\section*{Solution key: telegraph-noise failures that escape an SRAM test}

\textbf{Question.} An SRAM cell contains one trap with mean capture time $t_c$ (mean time spent empty) and mean emission time $t_e$ (mean time spent filled). The cell fails whenever the trap is filled and works whenever it is empty. Find the probability $P$ that the cell passes a continuous test of length $A$ but fails within the following time $B$. Determine its limits, leading corrections and crossovers, and evaluate it for a trap with a capture time of one day.

\textbf{Premises.} The trap is a two-state Markov process with constant rates $1/t_c$ (capture) and $1/t_e$ (emission), equal in test and use. It is stationary when the test starts. Use follows the test without a gap, and every failure is registered in both intervals.

\subsection*{(a) Derivation and dimensional analysis [5 marks]}

Let $p_0$ be the stationary probability that the trap is empty. Balance of capture and emission requires $p_0/t_c=(1-p_0)/t_e$, so
\begin{equation}
p_0=\frac{t_c}{t_c+t_e}.
\end{equation}
To pass, the trap must be empty at the start and remain empty throughout $A$. The first capture must then fall between $A$ and $A+B$. For an initially empty trap the first capture time has density $e^{-t/t_c}/t_c$, hence
\begin{equation}
P=p_0\int_A^{A+B}\frac{e^{-t/t_c}}{t_c}\,dt
=\frac{t_c}{t_c+t_e}\,e^{-A/t_c}\left(1-e^{-B/t_c}\right).
\end{equation}
Four times share one dimension, so $P$ depends on three ratios:
\begin{equation}
a=\frac{A}{t_c},\quad b=\frac{B}{t_c},\quad r=\frac{t_e}{t_c},
\qquad
P=\frac{e^{-a}(1-e^{-b})}{1+r}.
\end{equation}
Multiplying all four times by one factor leaves $P$ unchanged. The probability of passing is $e^{-a}/(1+r)$. Division by it gives the failure probability of a cell that has passed, $1-e^{-b}$, which contains neither $A$ nor $t_e$: for a known $t_c$, a longer test lets fewer cells through but does not improve those that pass.

\subsection*{(b) Regimes of $A$, $B$ and $t_e$ at fixed $t_c$ [5 marks]}

Each ratio enters through its own factor, so each can be expanded separately.

\emph{Test length.} For $a\ll1$,
\begin{equation}
e^{-a}=1-a+O(a^2).
\end{equation}
For $a\gg1$ the factor remains $e^{-a}$: each further $t_c$ of testing divides $P$ by $e$. The crossover is $A=t_c$, where the linear form reaches zero and the factor itself is $1/e$.

\emph{Time in use.} The two limits are
\begin{equation}
1-e^{-b}=
\begin{cases}
b\left[1-b/2+O(b^2)\right], & b\ll1,\\
1-e^{-b}\to 1, & b\gg1.
\end{cases}
\end{equation}
In the second line the correction to 1 is the exponential $-e^{-b}$. The leading forms $b$ and $1$ meet at $B=t_c$, where the factor is $1-1/e$.

\emph{Emission time.} Similarly,
\begin{equation}
\frac{1}{1+r}=
\begin{cases}
1-r+O(r^2), & r\ll1,\\
r^{-1}\left[1-r^{-1}+O(r^{-2})\right], & r\gg1.
\end{cases}
\end{equation}
The leading forms $1$ and $1/r$ meet at $t_e=t_c$, where the factor is $1/2$. A long emission time lowers $P$ because the trap is then more likely to be filled when the test begins.

\subsection*{(c) Regimes of $t_c$ at fixed $A$, $B$ and $t_e$ [5 marks]}

The capture time enters all three factors. For $t_c$ much longer than $A$, $B$ and $t_e$, multiplying the expansions gives
\begin{equation}
P=\frac{B}{t_c}\left[1-\frac{A+B/2+t_e}{t_c}+O(t_c^{-2})\right].
\end{equation}
Such a trap passes the test but seldom captures during use. For $t_c\to0$ with $A,B,t_e>0$,
\begin{equation}
P=\frac{t_c}{t_e}\,e^{-A/t_c}\left[1-\frac{t_c}{t_e}+O(t_c^2)\right],
\end{equation}
since $e^{-B/t_c}$ vanishes faster than any power of $t_c$. Such a trap is caught by the test.

If $A\ll t_c$ and $t_c$ lies far from both $B$ and $t_e$ but between them, there is a plateau. To first order in each small quantity,
\begin{equation}
P\simeq
\begin{cases}
1-\dfrac{t_e}{t_c}-\dfrac{A}{t_c}-e^{-B/t_c}, & t_e\ll t_c\ll B,\\[2ex]
\dfrac{B}{t_e}\left[1-\dfrac{A}{t_c}-\dfrac{B}{2t_c}-\dfrac{t_c}{t_e}\right], & B\ll t_c\ll t_e.
\end{cases}
\end{equation}
With $A$ much shorter than $B$ and $t_e$, the leading forms are thus $t_c/t_e$, the plateau, and $B/t_c$. They intersect at the shorter and at the longer of $B$ and $t_e$. The exponential cutoff at small $t_c$ sets in at $t_c=A$.

The escape probability $P$ is plotted against $t_c$ for a test of $A=$ 60 s, a time in use of $B=$ 604800 s and an assumed emission time $t_e=$ 21600 s, together with the leading forms $t_c/t_e$, 1 and $B/t_c$, each drawn in its own range. The full result follows the outer two forms well away from the crossovers and passes through a rounded maximum below the plateau value between $t_e$ and $B$. Below $t_c=A$ it drops far under the line $t_c/t_e$, because the test catches these fast traps.

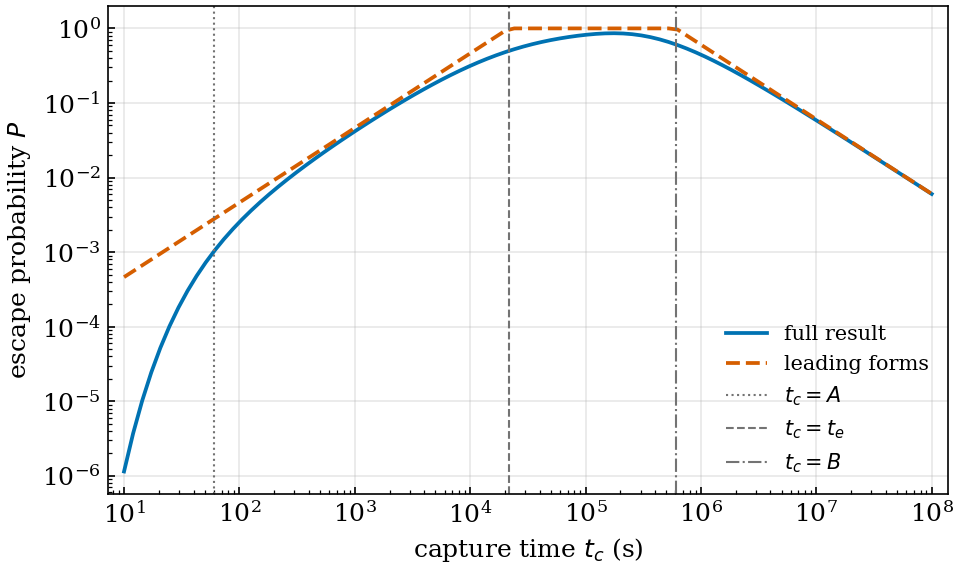

\subsection*{(d) Capture time with the largest escape probability [3 marks]}

Hold $r$ fixed and put $u=1/t_c$. Then
\begin{equation}
\frac{d}{du}\left[e^{-Au}-e^{-(A+B)u}\right]
=e^{-Au}\left[(A+B)e^{-Bu}-A\right].
\end{equation}
The last bracket falls steadily from $B$ to $-A$, so it has one zero, and this zero is a maximum of $P$:
\begin{equation}
t_c^*=\frac{B}{\ln(1+B/A)},\qquad
P^*=\frac{1}{1+r}\,\frac{B}{A+B}\left(1+\frac{B}{A}\right)^{-A/B}.
\end{equation}
For $B\ll A$ this gives $t_c^*\simeq A+B/2$. For $B\gg A$ the leading form is $t_c^*\simeq B/\ln(B/A)$.

\subsection*{(e) Numbers for the slow trap [4 marks]}

Take $t_c=$ 86400 s (one day), a test of $A=$ 60 s, and an assumed emission time $t_e=$ 21600 s. The results belong to this model cell. The trap is empty at the start with probability $p_0=$ 0.800. Three times in use give:

\begin{center}
\begin{tabular}{cccc}
\hline
$B$ (s) & $P$ & $p_0e^{-a}b$ & $p_0e^{-a}$ \\
\hline
3600 & 0.03263 & 0.03331 & 0.7994 \\
86400 & 0.5053 & 0.7994 & 0.7994 \\
604800 & 0.7987 & 5.596 & 0.7994 \\
\hline
\end{tabular}
\end{center}

The third column is the leading form for small $B$, the fourth that for large $B$. The first row lies near the former, the last near the latter, and the middle row sits at the crossover $B=t_c$.

For the remaining answers take the longest use, $B=$ 604800 s, or 7 days.

\begin{itemize}
\item The test lowers $P$ by 0.0694 \% relative to its limit for $A\to0$. A cell that passes fails during use with probability 0.9991.
\item Here $t_e<t_c<B$. The first-order plateau form gives 0.7484, below the full value 0.7987. The difference comes mainly from the omitted term $r^2=$ 0.0625.
\item At the same $r$, the maximum lies at $t_c^*=$ 0.759 days with $P^*=$ 0.7992. Among traps with this $r$, the one-day trap is therefore close to the worst case for this test and use.
\item To reduce $P$ to a target $P_t=$ 0.01, solve for the test length:
\begin{equation}
A_t=t_c\ln\frac{1-e^{-b}}{(1+r)P_t}.
\end{equation}
This requires 4.38 days of continuous testing. The solution is positive because $P_t$ lies below the value of $P$ at $A=0$.
\end{itemize}

\textbf{Final answer.} With the stated premises,
\begin{equation}
P=\frac{t_c}{t_c+t_e}\,e^{-A/t_c}\left(1-e^{-B/t_c}\right),
\end{equation}
which is 0.7987 for the one-day trap, the 60 s test and 7 days of use.